\section*{How does the $\nu=2/5$ state on a sphere respond to a change of shape, flux, topology or state?}

\textbf{Question.} I have $N=1200$ spin-polarised electrons in the Jain state at filling $\nu=2/5$, on a sphere with a uniform normal magnetic field. The state requires $N_\phi=\tfrac52N-4=2996$ flux quanta, and I understand that the shift 4 comes from the Wen--Zee term. How do I use that term to predict the sign and size of the response if I
\begin{enumerate}
\item inflate the sphere, or reverse the field;
\item stretch or flatten it at fixed area;
\item stretch it but insist on a uniform density;
\item reshape it into a polyhedron with rounded corners;
\item change the flux or the electron number, or attach a handle;
\item replace the fluid by another Jain state?
\end{enumerate}
For each case I would like an argument for the sign first and the calculation afterwards.

\bigskip
\textbf{Answer.} In the Jain states $\nu=n/(2pn+1)$, with integers $n\ge1$ and $p\ge0$, positive Gaussian curvature binds electrons. The $2/5$ fluid holds an extra $4/5$ of an electron for every $2\pi$ of integrated curvature. A deformation moves this charge around, and a change of topology changes its total. I derive this rule first and then apply it to your six cases.

\subsection*{Premises and the response formula}

The surface is closed and oriented, with genus $g$, area element $d\Sigma$ and Gaussian curvature $K_G$, which is positive on a sphere. The flux quantum is $\phi_0=h/e$, and the normal field is $B>0$. The symbol $\rho$ denotes the number density of electrons, so an excess $\delta N$ carries the electric charge $-e\,\delta N$.

I take the fluid to remain gapped, and the field and geometry to be static. Both vary slowly on the scale of the magnetic length $\ell_B=\sqrt{\hbar/eB}$, and the radii of curvature are large compared with $\ell_B$. The fluid is described by the Abelian Lagrangian three-form below, in units of $\hbar$, with terms of higher order in derivatives dropped:
\begin{equation}
\mathcal L=-\frac{K_{IJ}}{4\pi}\,a_I\wedge da_J+\frac{t_I}{2\pi}\,A\wedge da_I+\frac{s_I}{2\pi}\,\omega\wedge da_I .
\label{eq:action}
\end{equation}
Repeated indices are summed. Here $K$ is a symmetric invertible integer matrix, $t$ the charge vector and $s$ the spin vector; the last term is the Wen--Zee term. The electron's charge is absorbed in $A$, and the signs of $A$ and of the spin connection $\omega$ are fixed by $dA=2\pi(B/\phi_0)\,d\Sigma$ and $d\omega=K_G\,d\Sigma$. Component $I$ of the fluid has the density $\rho_I$ given by $da_I=2\pi\rho_I\,d\Sigma$, and $\rho=t_I\rho_I$.

In the absence of quasiparticles, varying the time component of $a_I$ gives
\begin{equation}
K_{IJ}\,\rho_J=t_I\frac{B}{\phi_0}+s_I\frac{K_G}{2\pi}.
\label{eq:constraint}
\end{equation}
Multiplying by $t^TK^{-1}$ yields the local response,
\begin{equation}
\rho=\nu\frac{B}{\phi_0}+\kappa\frac{K_G}{2\pi},\qquad
\nu=t^TK^{-1}t,\qquad
\kappa\equiv\nu\bar s=t^TK^{-1}s ,
\label{eq:rho}
\end{equation}
which defines the mean orbital spin $\bar s$. The Gauss--Bonnet theorem, $\int K_G\,d\Sigma=4\pi(1-g)$, turns this into $N=\nu N_\phi+2\kappa(1-g)$, or
\begin{equation}
N_\phi=\frac{N}{\nu}-\mathcal S\,(1-g),\qquad
\mathcal S=2\bar s=\frac{2\,t^TK^{-1}s}{\nu}.
\label{eq:shift}
\end{equation}

To find $K$ and $s$, use the construction that defines a Jain state. Each electron sees $2p$ vortices on each of the others, so on the sphere the composite fermions feel $N_\phi^*=N_\phi-2p(N-1)$ flux quanta, taken positive. They fill $n$ Landau levels, and level $I=1,\dots,n$ on a sphere holds $N_I=N_\phi^*+2I-1$ particles. Hence
\begin{equation}
N_I+2pN=N_\phi+(2I-1+2p).
\end{equation}
Integrating \eqref{eq:constraint} over the sphere gives $K_{IJ}N_J=t_IN_\phi+2s_I$, and comparison shows that
\begin{equation}
K_{IJ}=\delta_{IJ}+2p,\qquad t_I=1,\qquad s_I=I-\tfrac12+p .
\end{equation}
Every row of $K$ sums to $2pn+1$, so $K^{-1}t=t/(2pn+1)$. With $\sum_Is_I=n(n+2p)/2$ we obtain
\begin{equation}
\nu=\frac{n}{2pn+1},\qquad
\kappa=\frac{n(n+2p)}{2(2pn+1)},\qquad
\mathcal S=n+2p .
\label{eq:jain}
\end{equation}
Setting $p=0$ gives $\mathcal S=n$ for $n$ filled levels. Setting $n=1$ gives $\mathcal S=m$ for the Laughlin state $\nu=1/m$ with $m=2p+1$. Your state has $n=2$ and $p=1$:
\begin{equation}
K=\begin{pmatrix}3&2\\2&3\end{pmatrix},\qquad
s=\begin{pmatrix}3/2\\5/2\end{pmatrix},\qquad
\bar s=2,\qquad \kappa=\frac45,\qquad \mathcal S=4 .
\end{equation}
Its two levels hold 599 and 601 particles. Of all the electrons, the flux accounts for $\nu N_\phi=1198.4$ and the curvature for the remaining $2\kappa=8/5$.

\subsection*{1. Inflating the sphere or reversing the field}

\emph{Reasoning.} The integrated curvature does not depend on the size of the sphere, and a density is even under time reversal. Neither operation should change the charge bound to curvature.

\emph{Calculation.} On a sphere of radius $R$ we have $B/\phi_0=N_\phi/4\pi R^2$ and $K_G=1/R^2$, so
\begin{equation}
\rho=\frac{\nu\,(N_\phi+\mathcal S)}{4\pi R^2}.
\end{equation}
Doubling $R$ at fixed $N_\phi$ divides both contributions by four. The share due to curvature stays at $\mathcal S/(N_\phi+\mathcal S)=0.133\,\%$.

The time-reversed fluid in the reversed field is described by $K\to-K$, $s\to-s$ and $B\to-B$, with $t$ unchanged. Both sides of \eqref{eq:constraint} change sign, and the densities are the same as before. Positive curvature therefore binds extra electrons for either direction of the field.

\subsection*{2. Stretching or flattening at fixed area}

\emph{Reasoning.} Keep the area and the uniform normal field fixed, so that the first term of \eqref{eq:rho} does not change. Stretching along the axis sharpens the poles and reduces the curvature at the equator. Electrons should therefore move to the poles. Flattening should send them to the equator.

\emph{Calculation.} Take a spheroid with equatorial radius $r_0$ and polar semi-axis $\lambda r_0$. Its points lie at distance $r_0\sqrt{1-x^2}$ from the axis and at height $\lambda r_0x$, with $-1\le x\le1$. With $w(x)=\sqrt{\lambda^2+(1-\lambda^2)x^2}$, the area of a ring and the curvature are
\begin{equation}
d\Sigma=2\pi r_0^2\,w\,dx,\qquad K_G=\frac{\lambda^2}{r_0^2\,w^4}.
\label{eq:spheroid}
\end{equation}
The total area is $\Sigma=4\pi r_0^2W$ with $W=\int_0^1w\,dx$, and $r_0$ is adjusted to keep it constant. The mean curvature per unit area, in the Gaussian sense, is then $\bar K_G=4\pi/\Sigma=1/(r_0^2W)$ for every $\lambda$.

Count the electrons in a polar cap $x>x_0$ that covers one quarter of the area, and so receives one quarter of the flux:
\begin{equation}
\int_{x_0}^1w\,dx=\frac W2 .
\label{eq:cap}
\end{equation}
Since $d(x/w)/dx=\lambda^2/w^3$, the cap contains the integrated curvature $2\pi(1-\cos\theta_0)$, where $\cos\theta_0=x_0/w(x_0)$. The angle $\theta_0$ lies between the axis and the outward normal at the rim of the cap. On the sphere $\cos\theta_0=1/2$, so the cap gains
\begin{equation}
\delta N=\kappa\left(\tfrac12-\cos\theta_0\right)
\label{eq:dN}
\end{equation}
electrons.

For $\lambda=1+\epsilon$, to first order in $\epsilon$, we have $w=1+\epsilon(1-x^2)$. Equation \eqref{eq:cap} then gives $x_0=\tfrac12-\epsilon/8$, whence $\cos\theta_0=\tfrac12-\epsilon/2$ and
\begin{equation}
\delta N=\frac{\kappa\,\epsilon}{2}=\frac25\,\epsilon .
\end{equation}
For finite deformations, solving \eqref{eq:cap} numerically gives:
\begin{center}
\begin{tabular}{lcccc}
\hline
shape & $\lambda$ & $x_0$ & $\cos\theta_0$ & $\delta N$ per cap\\
\hline
flattened & 0.5 & 0.597 & 0.830 & $-0.264$\\
flattened & 0.8 & 0.530 & 0.616 & $-0.0924$\\
stretched & 1.25 & 0.475 & 0.396 & $+0.0831$\\
stretched & 2 & 0.438 & 0.237 & $+0.211$\\
\hline
\end{tabular}
\end{center}
The signs are as predicted. The belt between the two caps changes by $-2\,\delta N$, so the total number and the shift are unaffected. Equation \eqref{eq:dN} contains neither $N$ nor $B$: a larger system of the same shape transfers the same charge. Because $0<\cos\theta_0<1$, the transfer obeys $|\delta N|<2/5$ for every spheroid.

Electrons gather at the poles of the stretched spheroids and around the equator of the flattened ones, as the figure shows for the four shapes of the table at $N=1200$, fixed area and uniform field. It plots the departure from the mean density $\bar\rho=N/\Sigma$, which by \eqref{eq:rho} is $(\rho-\bar\rho)/\bar\rho=(2\kappa/N)(K_G/\bar K_G-1)$, against the scaled height $x$. The excess reaches $0.78\,\%$ at the poles for $\lambda=2$ and $0.23\,\%$ at the equator for $\lambda=0.5$.

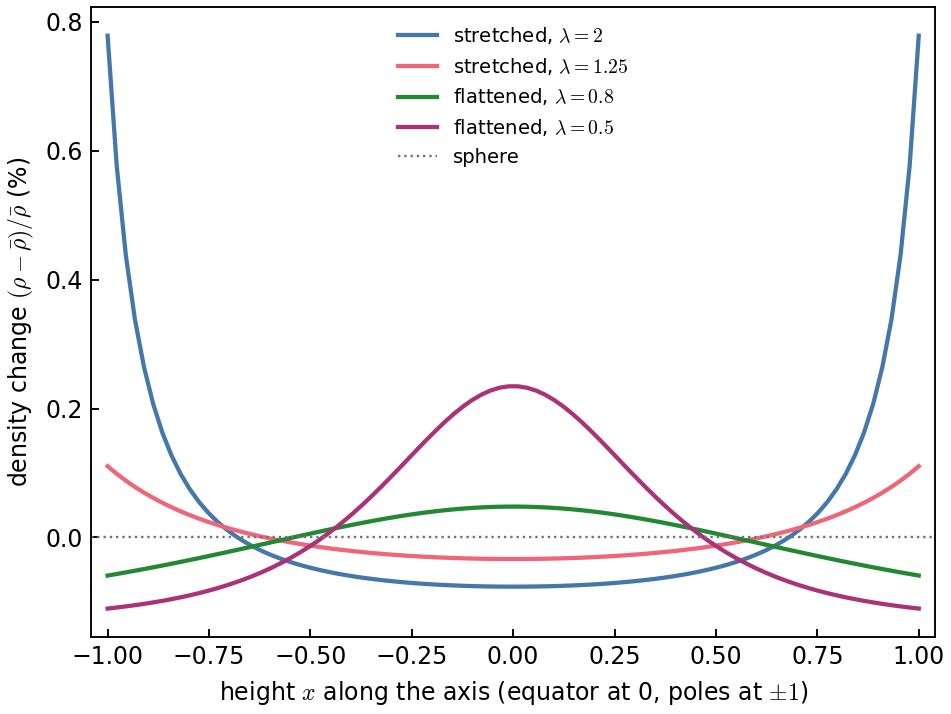

\subsection*{3. Stretching at uniform density}

\emph{Reasoning.} In \eqref{eq:rho}, curvature acts as an additional field $\bar s\,\phi_0K_G/2\pi$. To keep the electrons from gathering at the poles, the real field must be weakened there and strengthened at the equator.

\emph{Calculation.} Let $B$ be the mean field and $\delta B$ the local departure from it. The density stays uniform if
\begin{equation}
\delta B=-\frac{\bar s\,\phi_0}{2\pi}\,(K_G-\bar K_G).
\end{equation}
This integrates to zero, so $N_\phi$ is preserved. Inserting \eqref{eq:spheroid} and $B=N_\phi\phi_0/\Sigma$ gives
\begin{equation}
\frac{\delta B}{B}=-\frac{\mathcal S}{N_\phi}\left(\frac{W\lambda^2}{w^4}-1\right).
\end{equation}
For $\lambda=2$ we have $W=1.71$. The field must be lowered by $0.779\,\%$ at the poles, where $w=1$, and raised by $0.0765\,\%$ at the equator, where $w=\lambda$. Each cap gives up $\delta N/\nu=0.527$ flux quanta, with $\delta N$ taken from the table above.

\subsection*{4. A polyhedron with rounded corners}

\emph{Reasoning.} Return to a uniform field and the original area. Flat faces have $K_G=0$. Edges rounded into cylindrical strips also have $K_G=0$, because one principal curvature vanishes. The charge bound to curvature should thus leave the faces and collect at the corners.

\emph{Calculation.} Take a regular polyhedron with $V$ corners, each smoothed over a region large compared with $\ell_B$ and separate from the others. By symmetry and Gauss--Bonnet, each corner contains the integrated curvature $4\pi/V$, which is its deficit angle. Relative to the flat background $\nu B/\phi_0$, it binds
\begin{equation}
\delta N_{\rm corner}=\frac{\kappa}{2\pi}\,\frac{4\pi}{V}=\frac{8}{5V}
\end{equation}
electrons, whatever the profile of the rounding. This is $2/5$ for a tetrahedron, $1/5$ for a cube and $2/15$ for an icosahedron. The density on the faces falls below that on the sphere by the share found in case 1, namely $0.133\,\%$.

\subsection*{5. Changing the flux, the number or the genus}

\emph{Reasoning.} Extra flux makes room for more electrons, so at fixed $N$ it should produce quasiholes. A handle contributes $-4\pi$ of integrated curvature and removes room, so it should produce quasielectrons.

\emph{Calculation.} A quasiparticle with integer label vector $l$ adds a point source $l_I\,\delta^{2}(\mathbf r-\mathbf r')$ at its position $\mathbf r'$ to the right side of \eqref{eq:constraint}. It therefore carries the electron number $t^TK^{-1}l=(l_1+l_2)/5$. The elementary quasielectron has $l_1+l_2=1$ and electric charge $-e/5$. Let $n_q$ be the sum of $l_1+l_2$ over all quasiparticles, that is, the net number of elementary quasielectrons with quasiholes counted as negative. Integration over the surface gives $N=\nu N_\phi+2\kappa(1-g)+n_q/5$, or
\begin{equation}
n_q=5N-2N_\phi-8(1-g).
\end{equation}
Starting from your sphere, where $n_q=0$, and holding the other quantities fixed:
\begin{center}
\begin{tabular}{lc}
\hline
change & $n_q$\\
\hline
one more flux quantum & $-2$\\
one flux quantum fewer & $+2$\\
one more electron & $+5$\\
one handle, $g=1$ & $+8$\\
two handles, $g=2$ & $+16$\\
\hline
\end{tabular}
\end{center}
On the torus the $8/5$ electrons that were bound to curvature reappear as eight quasielectrons. By \eqref{eq:shift}, a fluid without quasiparticles is recovered by adding $\mathcal S=4$ flux quanta per handle: $N_\phi=3000$ for $g=1$ and $N_\phi=3004$ for $g=2$. The deformations of cases 2 to 4 leave $N$, $N_\phi$ and $g$ unchanged and so keep $n_q=0$. A corner of the cube thus binds the charge of one quasielectron without any quasiparticle being present.

\subsection*{6. Another Jain state}

\emph{Reasoning.} The curvature response is the product $\kappa=\nu\bar s$. Filling one more level raises both factors, so the response must grow. Attaching two more vortices raises $\bar s$ from 2 to 3 but lowers $\nu$ from $2/5$ to $2/9$. The dilution outweighs the gain in spin, since $\tfrac32\cdot\tfrac59=\tfrac56$, so the response should fall although the shift rises.

\emph{Calculation.} Equation \eqref{eq:jain} can be rewritten as
\begin{equation}
\kappa=\frac12+\frac{n^2-1}{2(2pn+1)},
\end{equation}
and treating $n$ and $p$ as continuous variables gives
\begin{equation}
\frac{\partial\kappa}{\partial n}=\frac{pn^2+n+p}{(2pn+1)^2},\qquad
\frac{\partial\kappa}{\partial p}=-\frac{n(n^2-1)}{(2pn+1)^2}.
\end{equation}
Thus $\kappa$ increases with $n$ and, for $n>1$, decreases with $p$. All Laughlin states have $\kappa=1/2$, whatever their shift. In the last table, $N=1200$ and $g=0$ throughout, each state is taken to be gapped at its own flux, and $\delta N$ is the gain \eqref{eq:dN} of one cap at $\lambda=2$.
\begin{center}
\begin{tabular}{cccccc}
\hline
$(n,p)$ & $\nu$ & $\mathcal S$ & $N_\phi$ & $\kappa$ & $\delta N$\\
\hline
$(2,1)$ & $2/5$ & 4 & 2996 & $4/5$ & 0.211\\
$(1,1)$ & $1/3$ & 3 & 3597 & $1/2$ & 0.132\\
$(3,1)$ & $3/7$ & 5 & 2795 & $15/14$ & 0.282\\
$(2,0)$ & $2$ & 2 & 598 & $2$ & 0.527\\
$(2,2)$ & $2/9$ & 6 & 5394 & $2/3$ & 0.176\\
\hline
\end{tabular}
\end{center}
The shift $\mathcal S$ sets the flux needed to compensate a change of curvature, while $\kappa=\nu\mathcal S/2$ sets the charge that moves if the flux is left alone. Going from $2/5$ to $2/9$ therefore raises the flux needed per handle from four quanta to six, and lowers the charge drawn to each pole by one sixth.